# The Zwanzig–Ailawadi error of time correlation functions

## Premises and estimator

**Student:** I want an error bar for a velocity autocorrelation function computed from one trajectory. Why not divide the variance of the velocity products by the number of time origins?

**Lecturer:** Because the variance of a sum contains the covariances between its terms, and products taken at neighbouring origins are correlated. To add up those covariances we need three premises about the signal $x(t)$, which may be one Cartesian component of one atom's velocity. Angle brackets denote the ensemble average, and an integral without limits runs over the whole real line.

1. The signal is real and stationary, with a mean known to be zero. We write $C(t)=\langle x(u)x(u+t)\rangle$, $C_0=C(0)>0$ and $\rho=C/C_0$. Stationarity makes $C$ even, and the Cauchy–Schwarz inequality gives $|\rho|\le1$.
2. The process is Gaussian: its values at any finite set of times are jointly normal.
3. The function $\rho$ is continuous and tends to zero at long times, and both $A_0=\int|\rho(s)|\,ds$ and $A_1=\int|s\,\rho(s)|\,ds$ are finite.

From one record we form the estimator

$$\hat C(t)=\frac1T\int_0^T x(u)\,x(u+t)\,du,\qquad 0\le t\le t_{\max}.\tag{1}$$

**Student:** The second factor runs past the end of the interval.

**Lecturer:** We take a record of length $T+t_{\max}$, so that every lag is averaged over the same span $T$ of origins. Averaging (1) then gives $\langle\hat C(t)\rangle=C(t)$, so the estimator is unbiased. By its error $\sigma$ we mean its standard deviation over independent repetitions of the run.

## The covariance of two lags

**Student:** Then the variance at each lag should be all I need.

**Lecturer:** A Green–Kubo integral adds up different lags, so we also need the covariance between lags $t$ and $t'$. Multiply two copies of (1), average, and subtract the product of the means. The result is $T^{-2}$ times the integral, over both origins $u$ and $u'$, of

$$F=\langle x(u)\,x(u+t)\,x(u')\,x(u'+t')\rangle-C(t)\,C(t').$$

**Student:** That is a four-time average. You have traded one unknown for a harder one.

**Lecturer:** Premise 2 reduces it. Jointly normal variables $z_1,\dots,z_4$ of zero mean have the generating function

$$\Big\langle\exp\sum_i k_iz_i\Big\rangle=\exp\Big(\frac12\sum_{i,j}k_ik_j\langle z_iz_j\rangle\Big).$$

Compare the coefficients of $k_1k_2k_3k_4$. On the right this monomial comes from the second-order term of the exponential, once for each way of splitting the four indices into two pairs. That gives Isserlis' theorem,

$$\langle z_1z_2z_3z_4\rangle=\langle z_1z_2\rangle\langle z_3z_4\rangle+\langle z_1z_3\rangle\langle z_2z_4\rangle+\langle z_1z_4\rangle\langle z_2z_3\rangle.\tag{2}$$

The first pairing cancels $C(t)C(t')$. The other two depend on the origins through their difference $s=u'-u$:

$$F(s)=C(s)\,C(s+t'-t)+C(s+t')\,C(s-t).\tag{3}$$

At fixed $s$, the origins $u$ for which both $u$ and $u+s$ lie in $[0,T]$ fill an interval of length $T-|s|$. The double integral therefore becomes

$$\operatorname{Cov}[\hat C(t),\hat C(t')]=\frac1T\int_{-T}^{T}\Big(1-\frac{|s|}{T}\Big)F(s)\,ds.\tag{4}$$

**Student:** If you now drop the triangular weight, I want to know what that costs.

**Lecturer:** We can bound the cost. Define the overlap of $C$ with a shifted copy of itself,

$$G(a)=\int C(s)\,C(s+a)\,ds,\tag{5}$$

which is even in $a$, as the shift $s\to s-a$ shows. Over the whole line the first term of (3) integrates to $G(t'-t)$. The second, after the shift $s\to s+t$, integrates to $G(t'+t)$. The triangular weight, continued by zero outside $[-T,T]$, equals $1-\min(1,|s|/T)$. Hence

$$\operatorname{Cov}[\hat C(t),\hat C(t')]=\frac{G(t'-t)+G(t'+t)}{T}+R,\tag{6}$$

with $|R|\le T^{-2}\int|s\,F(s)|\,ds$. In each term of (3), bound the factor containing $t'$ by $C_0$. The first term then contributes at most $C_0^2A_1$ to this integral. In the second, use $|s|\le|s-t|+t$ to get at most $C_0^2(A_1+tA_0)$. So

$$|R|\le\frac{C_0^2\,(2A_1+tA_0)}{T^2}.\tag{7}$$

From here on, the sign $\simeq$ means that a remainder of order $T^{-2}$ at fixed lags has been dropped.

## The error at one lag

**Lecturer:** Setting $t'=t$ gives the Zwanzig–Ailawadi result,

$$\boxed{\operatorname{Var}\hat C(t)\simeq\frac1T\int\big[C(s)^2+C(s+t)\,C(s-t)\big]\,ds=\frac{G(0)+G(2t)}{T}.}\tag{8}$$

We define the correlation time by

$$\tau_c=\frac{G(0)}{C_0^2}=2\int_0^\infty\rho(s)^2\,ds.\tag{9}$$

At $t=0$ the two terms of (8) are equal. At long lag $G(2t)$ tends to zero by dominated convergence, because the integrand of (5) tends to zero at each $s$ and is bounded by $C_0|C(s)|$. Thus

$$\operatorname{Var}\hat C(0)\simeq\frac{2\tau_cC_0^2}{T},\qquad \operatorname{Var}\hat C(t)\simeq\frac{\tau_cC_0^2}{T}\quad\text{at long lag}.\tag{10}$$

Long lag means $|G(2t)|\ll G(0)$, while $2A_1+tA_0\ll\tau_cT$ keeps the remainder (7) small.

**Student:** The signal decays to zero. Why should its noise stop at half the initial variance?

**Lecturer:** At long lag the product $x(u)x(u+t)$ has a vanishing mean, but its factors keep their size. Each factor also stays correlated with its own value at a neighbouring origin, and that is the pairing $C(s)^2$, which does not contain $t$. What disappears is the crossed pairing, which needs $s$ near $-t$ and near $+t$ at once. The signal therefore sinks below the long-lag error once $|\rho(t)|<\sqrt{\tau_c/T}$.

**Student:** Does the variance at least fall steadily from one value in (10) to the other?

**Lecturer:** It need not. The Cauchy–Schwarz inequality gives $|G(a)|\le G(0)$, so (8) is largest at zero lag. But wherever $G(2t)$ is negative, the variance lies below its long-lag value.

For a case of steady decrease, take $\rho=e^{-|t|/\tau}$ and split (5), for $a\ge0$, at $s=-a$ and $s=0$. Each outer piece gives $\frac12C_0^2\tau e^{-a/\tau}$ and the middle piece gives $C_0^2ae^{-a/\tau}$. Then $G(a)=C_0^2(\tau+a)e^{-a/\tau}$, which decreases with $a$, and $\tau_c=\tau$.

**Student:** But if I normalise to $\hat\rho(t)=\hat C(t)/\hat C(0)$, the point at zero lag has no error at all. You call it the noisiest.

**Lecturer:** That is a different estimator. To first order in the fluctuations, $\delta\hat\rho(t)=[\delta\hat C(t)-\rho(t)\,\delta\hat C(0)]/C_0$. Square this and average, taking from (6) the covariance $2G(t)/T$ between lags $0$ and $t$. In this linear approximation

$$\operatorname{Var}\hat\rho(t)\simeq\frac{[1+2\rho(t)^2]\,G(0)+G(2t)-4\rho(t)\,G(t)}{TC_0^2}.$$

It vanishes at $t=0$, as you require, and tends to $\tau_c/T$ at long lag.

## What the Gaussian premise adds

**Student:** A classical velocity in thermal equilibrium has the Maxwell distribution, which is normal. Doesn't premise 2 come for free?

**Lecturer:** The Maxwell distribution concerns one time, whereas (2) was applied to four. Consider a signal that stays constant between random events, which occur as a Poisson process of rate $1/\tau$. At each event it is redrawn independently from a normal distribution of zero mean and variance $C_0$. At any one time it is normal.

Two values separated by $s$ coincide with probability $e^{-|s|/\tau}$ and are otherwise independent. So $C(s)=C_0e^{-|s|/\tau}$, and again $\tau_c=\tau$. By the same argument the covariance of their squares is

$$\big(\langle x^4\rangle-C_0^2\big)e^{-|s|/\tau}=2C_0^2e^{-|s|/\tau}.$$

This takes the place of $F$ in (4) at $t=t'=0$, and it gives $\operatorname{Var}\hat C(0)\simeq\frac{4\tau C_0^2}{T}$, twice the value in (10). Two processes can thus share a one-time distribution and a correlation function and still have different errors. Premise 2 is a separate assumption.

## The Green–Kubo integral

**Lecturer:** Now define the integral and its estimator with a cutoff $t^*\le t_{\max}$:

$$\Lambda=\int_0^\infty C(t)\,dt,\qquad \hat\Lambda=\int_0^{t^*}\hat C(t)\,dt.\tag{11}$$

We assume $\Lambda\ne0$. When $x$ is one Cartesian velocity component of a particle, the Green–Kubo relation identifies $\Lambda$ with the self-diffusion coefficient $D$. Since $\hat C$ is unbiased, the systematic error of $\hat\Lambda$ is the omitted tail, $\langle\hat\Lambda\rangle-\Lambda=-\int_{t^*}^\infty C\,dt$.

**Student:** Then I will make $t^*$ as large as I can. The noise in the tail has zero mean, so it will cancel.

**Lecturer:** Zero mean says nothing about the variance. The variance of $\hat\Lambda$ is the integral of (6) over $0\le t,t'\le t^*$. In the term $G(t'+t)$ replace $t$ by $-t$. The two terms then merge into one integral of $G(t'-t)$ over $-t^*\le t\le t^*$ and $0\le t'\le t^*$.

Because $G$ is even, reversing the signs of both variables shows that this is half the integral over the square $-t^*\le t,t'\le t^*$. In that square a difference $a=t'-t$ has the weight $2t^*-|a|$, by the counting that led to (4). Folding negative $a$ onto positive $a$ cancels the half:

$$\operatorname{Var}\hat\Lambda\simeq\frac1T\int_0^{2t^*}(2t^*-a)\,G(a)\,da.\tag{12}$$

**Student:** You have also integrated the remainder over a growing square. It might overtake the term you kept.

**Lecturer:** Return to the bound on $R$ below (6), and integrate over $t'$ first. The factor containing $t'$ now gives at most $C_0A_0$ where it gave $C_0$ before. Integrating over $t$ then bounds the remainder $R_\Lambda$ of (12):

$$|R_\Lambda|\le\frac{C_0^2A_0\,t^*\,(2A_1+A_0t^*/2)}{T^2}.\tag{13}$$

To compare it with the term we kept, we need the area under $G$. Integrating (5) over $a$ factorises the double integral, so $\int G\,da=(\int C\,ds)^2=4\Lambda^2$, and the half-line carries half of this. With $\max(2t^*-a,0)=2t^*-\min(a,2t^*)$, equation (12) becomes

$$\operatorname{Var}\hat\Lambda\simeq\frac1T\Big[4\Lambda^2t^*-\int_0^\infty\min(a,2t^*)\,G(a)\,da\Big].\tag{14}$$

The last integral is at most $\frac12\int|a\,G(a)|\,da$ in magnitude. Inserting (5) and using $|a|\le|s|+|s+a|$ bounds this by $C_0^2A_0A_1$, whatever the cutoff. Collecting both corrections, we have $\operatorname{Var}\hat\Lambda=(4\Lambda^2t^*/T)(1+\epsilon)$ with

$$|\epsilon|\le\frac{C_0^2A_0}{4\Lambda^2}\Big[\frac{A_1}{t^*}+\frac{2A_1+A_0t^*/2}{T}\Big].$$

For a cutoff long enough, and a ratio $t^*/T$ small enough, that this bound is much less than one,

$$\boxed{\frac{\sigma_\Lambda}{|\Lambda|}\approx\sqrt{\frac{4t^*}{T}}.}\tag{15}$$

**Student:** The correlation time has vanished. How can the error of the integral ignore the quantity that sets the error of every point?

**Lecturer:** At long lags, (6) says that the noise has the covariance $G(t'-t)/T$. The correlation time fixes the height of that function. The variance of an integral over a long interval is instead the length of the interval times the area under the covariance, and that area is $4\Lambda^2/T$. So extending the cutoff through a region where the signal has died adds variance at the rate $4\Lambda^2/T$, while the bias it can remove is no more than the remaining tail.

## Averaging over particles

**Student:** I have $N$ equivalent atoms with three velocity components each. Surely I can divide every error by $\sqrt{3N}$.

**Lecturer:** That takes a fourth premise. Consider $M$ signals $x_i$, jointly stationary and jointly Gaussian, with zero means and the same autocorrelation $C$. Let their cross-correlations $C_{ij}(s)=\langle x_i(u)x_j(u+s)\rangle$ decay as in premise 3. Call the average of their $M$ estimators $\bar C(t)$, and its integral up to the cutoff $\bar\Lambda$. Applying (2) to each pair of signals gives

$$\operatorname{Cov}[\bar C(t),\bar C(t')]\simeq\frac1{M^2T}\sum_{i,j}\int\big[C_{ij}(s)\,C_{ij}(s+t'-t)+C_{ij}(s+t')\,C_{ij}(s-t)\big]\,ds.\tag{16}$$

The fourth premise is that $C_{ij}(s)=0$ for $i\ne j$ at every $s$, which for jointly Gaussian signals means independence. Then $M$ equal terms survive, and each variance found for one signal is divided by $M$, remainder included:

$$\boxed{\operatorname{Var}\bar C(t)\simeq\frac{G(0)+G(2t)}{MT},\qquad\frac{\sigma_{\bar\Lambda}}{|\Lambda|}\approx\sqrt{\frac{4t^*}{MT}}.}\tag{17}$$

Independent particles thus give a factor $N^{-1/2}$, and three independent components with the same $C$ give a further $3^{-1/2}$.

**Student:** Isn't it enough that different velocities are uncorrelated at equal times?

**Lecturer:** No, because (16) integrates over all $s$. At $t=t'=0$ each pair $i\ne j$ adds a positive multiple of $\int C_{ij}^2\,ds$, so a delayed cross-correlation of either sign raises the variance.

To see how the gain can be lost, let $x_i=\sqrt r\,y_0+\sqrt{1-r}\,y_i$ with $0<r\le1$, where $y_0,\dots,y_M$ are independent copies of our process. Then $C_{ij}=rC$ for $i\ne j$. Each of the $M(M-1)$ off-diagonal terms in (16) is $r^2$ times a diagonal one, so $M$ in (17) is replaced by

$$M_{\rm eff}=\frac{M}{1+(M-1)r^2},$$

which cannot exceed $1/r^2$ however many signals you add.

**Student:** And if the signals are independent, but I sum them first and correlate the total?

**Lecturer:** The total is one Gaussian signal with correlation function $MC$ and the same $\rho$. Its relative errors are those of (10) and (15), with no gain from $M$. The gain belongs to the average of single-particle correlation functions.

## A model of oxygen in liquid water

**Student:** Now give me numbers for the oxygen velocity in water. Your formulas need $C$ before they give its error.

**Lecturer:** We assume a model that satisfies all four premises. Each oxygen velocity component $v$ is independent of the others and is coupled to an auxiliary variable $w$, which represents the force of the surrounding liquid:

$$dv=\omega_0w\,dt,\qquad dw=-(\omega_0v+\gamma w)\,dt+\sqrt{2\gamma C_0}\,dW.$$

Here $W$ is a standard Wiener process and $0<\gamma<2\omega_0$. The equations are linear in Gaussian noise, so their stationary solution is a Gaussian process. Its second moments are constant for $\langle v^2\rangle=\langle w^2\rangle=C_0$ and $\langle vw\rangle=0$. Equipartition sets $C_0=k_B\Theta/m$ for mass $m$ and temperature $\Theta$.

Multiply both equations by $v(0)$, average, and eliminate $\langle v(0)w(t)\rangle$. Later noise is independent of $v(0)$, so for $t>0$

$$\ddot\rho+\gamma\dot\rho+\omega_0^2\rho=0,\qquad\rho(0)=1,\quad\dot\rho(0)=0.\tag{18}$$

With $\Omega=\sqrt{\omega_0^2-\gamma^2/4}$ and $\kappa=\gamma/(2\Omega)$, the solution is

$$\rho=e^{-\gamma t/2}(\cos\Omega t+\kappa\sin\Omega t),\qquad\dot\rho=-\frac{\omega_0^2}{\Omega}e^{-\gamma t/2}\sin\Omega t.\tag{19}$$

Its envelope is $(\omega_0/\Omega)e^{-\gamma|t|/2}$, which gives $A_0\le4\omega_0/(\Omega\gamma)$ and $A_1\le8\omega_0/(\Omega\gamma^2)$.

**Student:** Can I read off $\tau_c$ as the area under $\rho$, as I could for the exponential?

**Lecturer:** Here the two differ. Integrating (18) from zero to infinity gives the area $\gamma/\omega_0^2$. Multiplying (18) by $\dot\rho$ before integrating gives $\int_0^\infty\dot\rho^2dt=\omega_0^2/(2\gamma)$. Multiplying by $\rho$ and integrating by parts gives $\omega_0^2\int_0^\infty\rho^2dt=\int_0^\infty\dot\rho^2dt+\gamma/2$. Therefore

$$D=\frac{C_0\gamma}{\omega_0^2},\qquad\tau_c=\frac1\gamma+\frac{\gamma}{\omega_0^2}.\tag{20}$$

For $G$ at $a\ge0$, split (5) at $s=-a$ and $s=0$ again:

$$\frac{G(a)}{C_0^2}=2\int_0^\infty\rho(s)\rho(s+a)\,ds+\int_0^a\rho(s)\rho(a-s)\,ds.$$

As a function of $s$, $\rho(s+a)$ obeys the differential equation in (18). It equals $\rho(a)\rho(s)-\dot\rho(a)\dot\rho(s)/\omega_0^2$, the solution with the same initial value and slope. The first term is therefore $\tau_c\rho(a)+\dot\rho(a)/\omega_0^2$. The product-to-sum formulas turn the second into

$$e^{-\gamma a/2}\Big[\frac{1-\kappa^2}{2}\,a\cos\Omega a+\kappa a\sin\Omega a+\frac{1+\kappa^2}{2\Omega}\sin\Omega a\Big].$$

Adding them,

$$\frac{G(a)}{C_0^2}=\tau_c\rho(a)+e^{-\gamma a/2}\Big[\frac{1-\kappa^2}{2}\Big(a\cos\Omega a-\frac{\sin\Omega a}{\Omega}\Big)+\kappa a\sin\Omega a\Big].\tag{21}$$

**Student:** I also need the bias, or I cannot choose the cutoff.

**Lecturer:** Integrating (18) from $t^*$ to infinity shows that the omitted tail, divided by $D$, is $\rho(t^*)+\dot\rho(t^*)/\gamma$. By (19) this is a damped sinusoid, and its amplitude gives

$$\frac{|\langle\bar\Lambda\rangle-D|}{D}\le\frac{\omega_0^2}{\gamma\Omega}\,e^{-\gamma t^*/2}.\tag{22}$$

Take oxygen atoms of mass 16 amu at 300 K, with the assumed rates $\omega_0$ = 40 ps⁻¹ and $\gamma$ = 25 ps⁻¹. The results that follow rest on these assumptions and are the model's. We get $C_0$ = 0.156 nm²/ps², $\tau_c$ = 55.6 fs and $D$ = 2.44 × 10⁻⁹ m²/s.

Let the run have $N$ = 200 oxygen atoms, so that $M=3N$ = 600, and $T$ = 1000 ps. Equations (17), (19) and (21) give:

| Lag $t$ (fs) | $\rho(t)$ | Error of $\bar C(t)$ divided by $C_0$ |
|---|---|---|
| 0 | 1 | 4.31 × 10⁻⁴ |
| 40 | 0.230 | 1.98 × 10⁻⁴ |
| 80 | −0.354 | 3.44 × 10⁻⁴ |
| 600 | −5.14 × 10⁻⁴ | 3.04 × 10⁻⁴ |

The long-lag value of the last column is 3.04 × 10⁻⁴. The error at 40 fs lies below it, because $G(2t)$ is negative there. Among these four lags, the largest ratio of the remainder bound (7) to the variance is 0.23 percent.

The dip below the long-lag value is the first swing of a damped oscillation, as you see when the error from (17) and (21) is plotted against the lag for $M$ = 600 and $T$ = 1000 ps. The second curve, for an exponential $\rho$ with the same $\tau_c$ = 55.6 fs, falls steadily instead. Both start at $\sqrt2$ times the long-lag value and settle on that value, as (10) requires, so $\tau_c$ fixes the two ends while the shape of $\rho$ decides what happens between them.

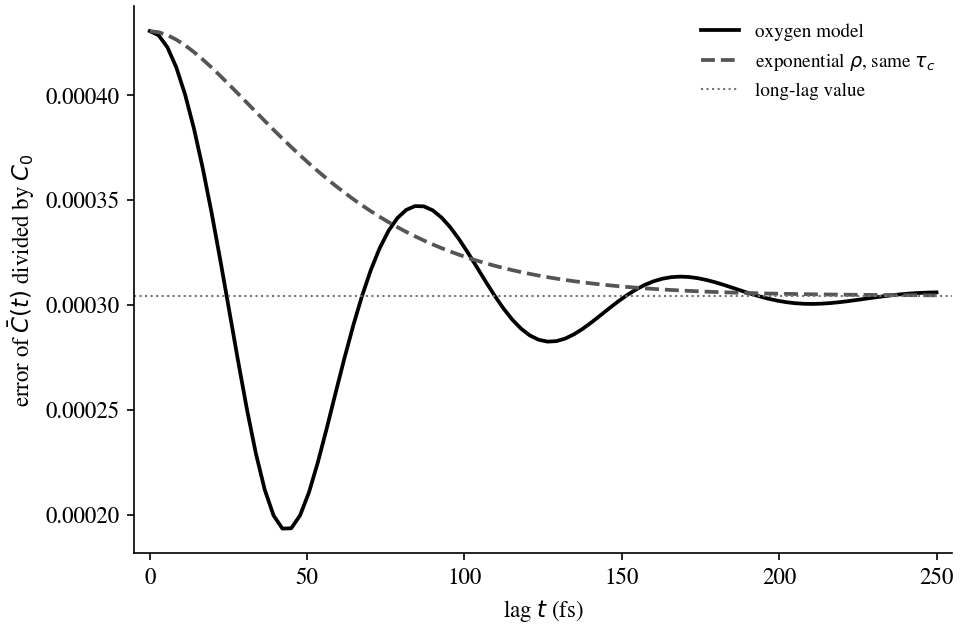

For the diffusion coefficient we compare the bias bound with the statistical error, taken once from (12) divided by $M$ and once from the square-root law in (17). All three are in percent of $D$.

| Cutoff $t^*$ (ps) | Bias bound (22) | Error from (12) | Error from (17) |
|---|---|---|---|
| 0.25 | 7.40 | 0.140 | 0.129 |
| 0.50 | 0.325 | 0.190 | 0.183 |
| 1.00 | 6.28 × 10⁻⁴ | 0.264 | 0.258 |
| 2.00 | 2.34 × 10⁻⁹ | 0.369 | 0.365 |

**Student:** The shortest cutoff has the smallest error bar. Why not take that one?

**Lecturer:** Because the error bar does not include the bias, and at the two shorter cutoffs the bias bound exceeds it. At 1 ps the bias bound is less than a hundredth of the statistical error, and doubling that cutoff multiplies the statistical error by 1.40. So take $t^*$ = 1 ps, where the remainder bound (13) is 1.8 percent of the variance.

At this cutoff a single velocity component would determine $D$ with an error of 6.46 percent. The average over all 600 independent components determines the model's $D$ = 2.44 × 10⁻⁹ m²/s with an error of 6.4 × 10⁻¹² m²/s, or 0.264 percent.